# Polar optical scattering rate of an electron in ZnSe at 77 K

Dear colleague,

An electron in a parabolic band loses its momentum state by absorbing or emitting longitudinal optical (LO) phonons. Below I derive the rate twice: first by counting phonon transitions in momentum space, then from the fluctuating electric potential of the crystal in real space.

## Conventions and result

The formulas are in SI units, with $e>0$. The energy $E=\hbar^2k^2/2m$ is measured from the band bottom, $\omega$ is the LO angular frequency, and

$$x=\frac{E}{\hbar\omega},\qquad N=\frac{1}{e^{\hbar\omega/k_BT}-1},\qquad \Delta=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}.$$

Here $\varepsilon_s$ and $\varepsilon_\infty$ are the static and high-frequency relative dielectric constants. By $1/\tau$ I mean the total rate of leaving the state $\mathbf k$, with every scattering angle counted equally. It is therefore not weighted by the loss of forward momentum. The result is

$$\frac1\tau=2\alpha\omega\sqrt{\frac{\hbar\omega}{E}}\left[N\,\mathrm{asinh}\sqrt{\frac{E}{\hbar\omega}}+(N+1)\,\mathrm{asinh}\sqrt{\frac{E}{\hbar\omega}-1}\,\right],$$

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}}\;\Delta .$$

The first term is absorption. The second is emission and is replaced by zero for $E<\hbar\omega$, where the electron cannot pay for a phonon.

## First derivation: phonon transitions in momentum space

**The coupling.** Take a crystal of volume $V$ with one LO branch of constant frequency, coupled linearly to the electron:

$$H=\frac{p^2}{2m}+\sum_{\mathbf q}\hbar\omega\, b_{\mathbf q}^\dagger b_{\mathbf q}+\sum_{\mathbf q}\left(M_q e^{i\mathbf q\cdot\mathbf r}b_{\mathbf q}+\text{h.c.}\right).$$

To fix $M_q$, hold two electrons at rest a distance $\mathbf R$ apart. Each mode then sees the constant factor $\rho_{\mathbf q}=e^{i\mathbf q\cdot\mathbf r_1}+e^{i\mathbf q\cdot\mathbf r_2}$. Completing the square shifts the oscillator and lowers its energy by $|M_q\rho_{\mathbf q}|^2/\hbar\omega$. Since $|\rho_{\mathbf q}|^2=2+2\cos(\mathbf q\cdot\mathbf R)$, the part that depends on the distance is

$$U_{\rm lat}(R)=-\sum_{\mathbf q}\frac{2|M_q|^2}{\hbar\omega}\cos(\mathbf q\cdot\mathbf R).$$

The lattice must change the interaction from $e^2/(4\pi\varepsilon_0\varepsilon_\infty R)$ to $e^2/(4\pi\varepsilon_0\varepsilon_sR)$, so $U_{\rm lat}=-e^2\Delta/(4\pi\varepsilon_0R)$. The Fourier transform of $1/(4\pi R)$ is $1/q^2$. Comparing the two expressions gives

$$|M_q|^2=\frac{e^2\hbar\omega\,\Delta}{2V\varepsilon_0q^2}.$$

**The sum over phonons.** Fermi's golden rule for absorption, with empty final states, reads

$$\frac1{\tau_{\rm abs}}=\frac{2\pi}{\hbar}N\sum_{\mathbf q}|M_q|^2\,\delta\!\left(\frac{\hbar^2q^2}{2m}+\frac{\hbar^2kq\mu}{m}-\hbar\omega\right),$$

where $\mu$ is the cosine of the angle between $\mathbf k$ and $\mathbf q$. Replace the sum by $V/(2\pi)^3$ times an integral. The factor $q^2$ of the volume element cancels the $1/q^2$ of the coupling. The integral over $\mu$ gives $m/(\hbar^2kq)$ wherever the delta function can be satisfied, hence

$$\frac1{\tau_{\rm abs}}=\frac{2\pi}{\hbar}N\,\frac{e^2\hbar\omega\Delta}{2\varepsilon_0}\,\frac{m}{4\pi^2\hbar^2k}\int_{q_{\min}}^{q_{\max}}\frac{dq}{q}.$$

The final wavenumber $k'$ is fixed by energy conservation. The triangle formed by $\mathbf k$, $\mathbf k'$ and $\mathbf q$ then sets the limits $q_{\min}=|k'-k|$ and $q_{\max}=k'+k$. The integral is

$$L=\ln\frac{k+k'}{|k-k'|}.$$

With $q_0=\sqrt{2m\omega/\hbar}$ we have $k=q_0\sqrt x$. For absorption $k'=q_0\sqrt{x+1}$, so that

$$L_{\rm abs}=\ln\frac{(\sqrt{x+1}+\sqrt x)^2}{(x+1)-x}=2\ln(\sqrt{x+1}+\sqrt x)=2\,\mathrm{asinh}\sqrt x .$$

Emission replaces $N$ by $N+1$ and has $k'=q_0\sqrt{x-1}$. The same algebra, with $x$ replaced by $x-1$, gives $L_{\rm em}=2\,\mathrm{asinh}\sqrt{x-1}$.

**The prefactor.** Collecting constants, both processes carry

$$\frac{e^2m\omega\Delta}{2\pi\varepsilon_0\hbar^2k}=2\alpha\omega\sqrt{\frac{\hbar\omega}{E}},$$

where the equality follows from $k=\sqrt{2mE}/\hbar$ and the definition of $\alpha$. Adding absorption and emission gives the stated result.

## Second derivation: potential fluctuations in real space

**The rate from a correlation function.** Now forget the phonon operators. The crystal is a medium in thermal equilibrium that produces a fluctuating potential energy $U(\mathbf r,t)=-e\varphi(\mathbf r,t)$. Define its spectrum by

$$S(\mathbf R,\Omega)=\int_{-\infty}^{\infty}dt\,e^{i\Omega t}\langle U(\mathbf R,t)\,U(0,0)\rangle .$$

With this sign, $\Omega>0$ means that the electron gives the energy $\hbar\Omega$ to the medium. First-order time-dependent perturbation theory, summed over all final plane waves, gives

$$\frac1\tau=\frac1{\hbar^2V}\sum_{\mathbf k'}\int d^3R\;e^{-i(\mathbf k-\mathbf k')\cdot\mathbf R}\,S\!\left(\mathbf R,\frac{E-E'}{\hbar}\right).$$

Sort the final states by the energy lost. This requires the free-electron sum

$$\frac1V\sum_{\mathbf k'}e^{i\mathbf k'\cdot\mathbf R}\,\delta(E-\hbar\Omega-E')=\frac{m}{2\pi^2\hbar^2}\,\frac{\sin(k_\Omega R)}{R},\qquad k_\Omega=\frac{\sqrt{2m(E-\hbar\Omega)}}{\hbar},$$

which vanishes for $\hbar\Omega>E$. It follows from the angular average $\sin(k'R)/(k'R)$ of the plane wave. The rate becomes

$$\frac1\tau=\frac1\hbar\int d\Omega\int d^3R\;e^{-i\mathbf k\cdot\mathbf R}\,S(\mathbf R,\Omega)\,\frac{m}{2\pi^2\hbar^2}\,\frac{\sin(k_\Omega R)}{R}.$$

**The spectrum from the dielectric function.** An external charge density $\rho$ of wavevector $\mathbf q$ induces the potential $\rho\,(1/\varepsilon-1)/(\varepsilon_0q^2)$ in the medium. Its coupling energy is $+\int\rho\varphi\,d^3r$. The fluctuation-dissipation theorem turns this linear response into the equilibrium spectrum of $U$:

$$S(q,\Omega)=\frac{2\hbar e^2}{\varepsilon_0q^2}\,[1+n(\Omega)]\,\mathrm{Im}\frac{-1}{\varepsilon(\Omega)},\qquad n(\Omega)=\frac1{e^{\hbar\Omega/k_BT}-1}.$$

For a dielectric function independent of $q$, the return to real space replaces $1/q^2$ by $1/(4\pi R)$:

$$S(R,\Omega)=\frac{\hbar e^2}{2\pi\varepsilon_0R}\,[1+n(\Omega)]\,\mathrm{Im}\frac{-1}{\varepsilon(\Omega)}.$$

**The radial integral.** The angular average of $e^{-i\mathbf k\cdot\mathbf R}$ is $\sin(kR)/(kR)$. What remains is $(4\pi/k)J$, where $J$ is the integral of $\sin(kR)\sin(k_\Omega R)/R$ over $R$ from zero to infinity. Insert a factor $e^{-\kappa R}$ and write the product of sines as half the difference of two cosines. With

$$\int_0^\infty e^{-\kappa R}\sin(sR)\,dR=\frac{s}{s^2+\kappa^2},$$

integration over $s$ from $|k-k_\Omega|$ to $k+k_\Omega$ gives

$$J_\kappa=\frac14\ln\frac{(k+k_\Omega)^2+\kappa^2}{(k-k_\Omega)^2+\kappa^2}\;\longrightarrow\;\frac12\ln\frac{k+k_\Omega}{|k-k_\Omega|}\qquad(\kappa\to0,\ k_\Omega\ne k).$$

The logarithm of the first derivation has returned, this time from interference between electron waves in a $1/R$ correlation. Before any phonon model is chosen, the rate is

$$\frac1\tau=\frac{e^2m}{2\pi^2\varepsilon_0\hbar^2k}\int_{-\infty}^{E/\hbar}d\Omega\,[1+n(\Omega)]\,\mathrm{Im}\frac{-1}{\varepsilon(\Omega)}\,\ln\frac{k+k_\Omega}{|k-k_\Omega|}.$$

**One undamped resonance.** Let the inverse dielectric function have a single lattice resonance, at $\omega$:

$$\frac1{\varepsilon(\Omega)}=\frac1{\varepsilon_\infty}+\Delta\,\frac{\omega^2}{\Omega^2-\omega^2}.$$

It equals $1/\varepsilon_s$ at $\Omega=0$ and tends to $1/\varepsilon_\infty$ far above the resonance. With time dependence $e^{-i\Omega t}$, causality means $\Omega\to\Omega+i0$, and therefore

$$\mathrm{Im}\frac{-1}{\varepsilon(\Omega)}=\frac{\pi\omega\Delta}{2}\left[\delta(\Omega-\omega)-\delta(\Omega+\omega)\right].$$

At the negative frequency $1+n(-\omega)=-N$, so the two minus signs cancel. The weights are $N+1$ for emission and $N$ for absorption. Inserting them gives

$$\frac1\tau=\frac{e^2m\omega\Delta}{4\pi\varepsilon_0\hbar^2k}\left[N L_{\rm abs}+(N+1)L_{\rm em}\right].$$

With $L_{\rm abs}=2\,\mathrm{asinh}\sqrt x$ and $L_{\rm em}=2\,\mathrm{asinh}\sqrt{x-1}$ this is the result again, including its prefactor.

## Limits and scattering angle

For $E\to0$ the emission term is closed and $\mathrm{asinh}\sqrt x/\sqrt x\to1$. Hence $1/\tau\to2\alpha\omega N$: a slow electron has a finite lifetime, set by absorption. Just above $E=\hbar\omega$ emission starts continuously, as $2\alpha\omega(N+1)\sqrt{x-1}$. For $x\gg1$ both inverse hyperbolic sines approach $\tfrac12\ln(4x)$, so

$$\frac1\tau\to\alpha\omega(2N+1)\,\frac{\ln(4x)}{\sqrt x}.$$

The angles follow from the distribution $dq/q$. Half of the events lie below the geometric mean of its limits, $\sqrt{q_{\min}q_{\max}}=\sqrt{|k^2-k'^2|}=q_0$, whatever the electron energy. Let $\theta$ be the angle between $\mathbf k$ and $\mathbf k'$. Setting $q_0^2=k^2+k'^2-2kk'\cos\theta$ gives the median angle:

$$\tan\theta_{\rm abs}=\frac1{\sqrt x},\qquad \sin\theta_{\rm em}=\frac1{\sqrt x}.$$

Both angles tend to zero at high energy, so the scattering is forward peaked there. For $E\to0$ the median angle of absorption tends to a right angle.

## Numbers for ZnSe at 77 K

I use these compiled values for zinc-blende ZnSe:

- electron mass 0.13 $m_e$ (Karazhanov 2005, low temperature);
- $\varepsilon_s=$ 9.1 (Palmer 2008, 300 K);
- $\varepsilon_\infty=$ 5.9 (Rakita 2019, 300 K);
- LO wavenumber 252 cm⁻¹ (Talwar 2016, temperature not stated).

All four are carried over to 77 K unchanged, which is a premise of the calculation. They give $\hbar\omega=$ 31.2 meV, $\alpha=$ 0.448 and $N=$ 0.00910. The low-energy limit is $2\alpha\omega N=$ 3.87 × 10¹¹ s⁻¹. At three chosen energies the formula gives:

| $E$ (meV) | absorption (s⁻¹) | emission (s⁻¹) | median angle, absorption (degrees) | median angle, emission (degrees) |
|---|---|---|---|---|
| 10 | 3.69 × 10¹¹ | 0 | 60.5 | none |
| 50 | 3.24 × 10¹¹ | 2.42 × 10¹³ | 38.3 | 52.2 |
| 200 | 2.54 × 10¹¹ | 2.68 × 10¹³ | 21.6 | 23.3 |

Going from 10 meV to 50 meV opens emission and multiplies the total rate by 66.4. If your electrons start above the threshold, phonon emission is the larger of the two terms at both energies listed there.

Above the emission threshold the total rate first rises with energy, passes a broad maximum and then falls slowly. The plot shows this full rate for ZnSe at 77 K, with the material constants above held fixed, beside the high-energy limit $\alpha\omega(2N+1)\ln(4x)/\sqrt x$. The limit is clearly too high near the threshold, but at 200 meV it exceeds the full result by only 2.6 percent.

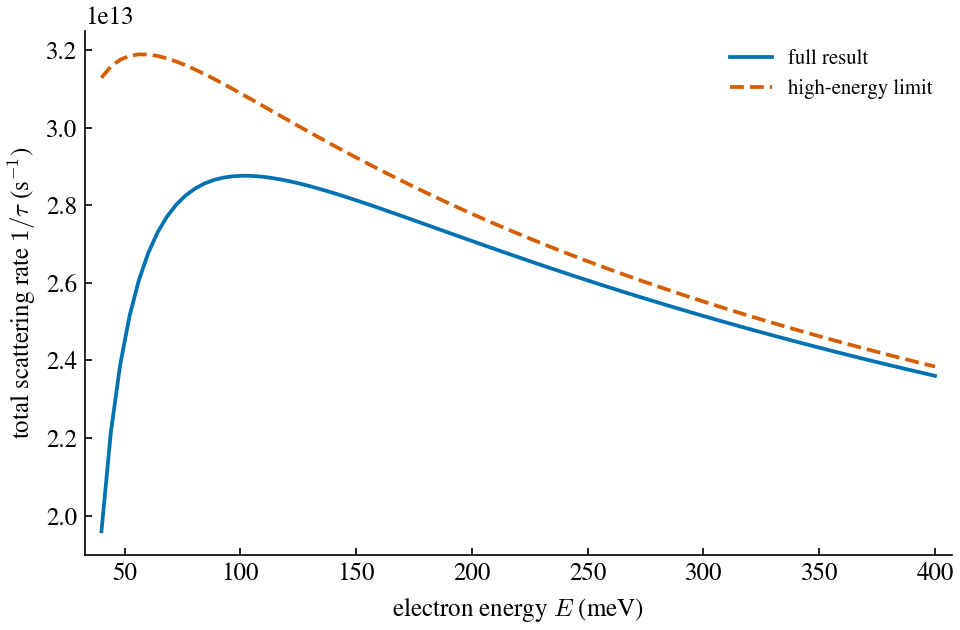

## What each route assumes

**Both routes** assume:

- an isotropic parabolic band with empty final states;
- a lattice in equilibrium at temperature $T$;
- an LO frequency and a dielectric response independent of $q$;
- no screening by other carriers;
- first order in $\alpha$, with sharp electron energies.

Two of these premises can be compared with the numbers. At 200 meV the largest wavenumber transferred is 0.155 of $2\pi/a$, with the compiled room-temperature lattice constant $a=$ 5.6676 Å (Albrecht 1997). At 50 meV the width $\hbar/\tau$ is 16.1 meV, which is 0.517 of $\hbar\omega$. The tabulated rates are therefore first-order rates, and the sharpness of the energy is a premise that they do not themselves secure.

**The first route** also assumes harmonic phonons, coupled linearly to the electron. It takes the coupling strength from the interaction of two charges at rest, so the dielectric constants enter through statics.

**The second route** needs no phonon operators. It assumes that the medium responds linearly to a charge and obeys the fluctuation-dissipation theorem. The single undamped resonance enters at its last step. If you have a measured loss function $\mathrm{Im}(-1/\varepsilon)$, you can put it into the frequency integral of that derivation instead, under the remaining premises.